Question: How does the two-phase heat capacity respond when I change the filling?

A sealed rigid cell holds liquid and vapour of a pure process gas just below its critical temperature Tc. What happens to the heat capacity C_V if I add gas, use a larger cell, or move closer to Tc? Is a vapour-pressure equation enough to tell?

Answer

It fixes the response to volume. The response to filling needs the chemical potential.

Take two bulk phases in equilibrium, without interface terms, with N molecules in a volume V and ρ = N/V between the coexisting densities. The pressure p and the chemical potential μ per molecule then depend on T alone, and the Helmholtz energy is F = −p(T)V + μ(T)N. With primes for derivatives along coexistence, C_V = −T ∂²F/∂T² at fixed V and N gives the Yang–Yang relation

C_V = V T p″ − N T μ″.

So C_V/V is linear in ρ. If C_V at the critical density ρc diverges as t^(−α), where t = 1 − T/Tc > 0, then p″, μ″ or both must diverge.

Signs first

Added volume changes C_V with the sign of p″, added molecules with the sign of −μ″.

To find μ″, take the symmetric lattice gas: sites with z neighbours, at most one molecule each, and energy −ε < 0 per neighbouring pair. Give each molecule a partition function q ∝ T^(5/2), for classical translation and two rotations. Writing the occupations as (1 + s)/2 with s = ±1 produces an Ising ferromagnet in the field (μ + kT ln q)/2 + zε/4, where k is Boltzmann's constant. By the Lee–Yang theorem coexistence requires zero field, so

μ = −zε/2 − kT ln q,  −Tμ″ = 5k/2.

Here μ″ stays finite and p″ carries any divergence. We predict that filling raises C_V by an amount independent of t, while enlarging the cell raises it increasingly as t → 0.

Sizes

Give a model fluid this μ″, coexisting densities ρc(1 ± B t^(1/3)), and the vapour-pressure equation

p = pc[1 − a t + b t^(2−α)].

Assume Tc = 200 K, pc = 5 MPa, ρc = 6 × 10²¹ cm⁻³, a = 6, b = 10, B = 1.5 and α = 0.1. The results below are this model's. Differentiating twice,

C_V = V D + 5Nk/2,
D = T p″ = (pc/Tc) b (2 − α)(1 − α)(1 − t) t^(−α).

Start from V = 10 cm³, ρ = ρc and t = 0.01, where C_V = 8.78 J/K.

1. Add 10% more molecules. C_V rises by 5kΔN/2 = 0.207 J/K, or 2.36%.

2. Instead enlarge the cell by 10%. C_V rises by DΔV = 0.671 J/K, or 7.64%.

3. Instead lower t to 0.001. C_V rises by 20.7%. Change 1 now adds the same amount as before, but change 2 adds 0.852 J/K. Both stay within the coexistence range, now ρc(1 ± 0.15).

4. Break the symmetry by moving a fraction r of the singular term into μ: subtract r pc b t^(2−α) from p and r (pc/ρc) b t^(2−α) from μ. Then

C_V = V D (1 − r + rρ/ρc) + 5Nk/2.

At ρc the value of C_V is unchanged, but the volume response becomes ∂C_V/∂V = (1 − r)D and the filling response becomes

∂C_V/∂N = 5k/2 + rD/ρc,

which for r ≠ 0 diverges with the sign of r. At t = 0.01, change 1 raises C_V by 0.542 J/K for an assumed r = 0.5 and lowers it by 0.128 J/K for an assumed r = −0.5. Two fluids with identical C_V along the critical isochore can therefore respond to filling with opposite signs.

The symmetric fluid (r = 0) is compared with those of r = 0.5 and r = −0.5 by plotting C_V against filling at V = 10 cm³ and t = 0.01, inside the coexistence range ρc(1 ± 0.32). The three straight lines cross at ρc, where C_V = 8.78 J/K. Adding molecules raises C_V for r = 0, raises it more steeply for r = 0.5, and lowers it for r = −0.5.

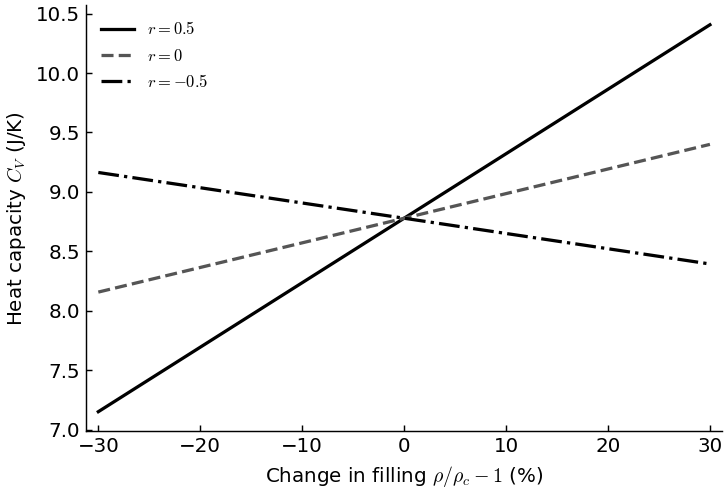

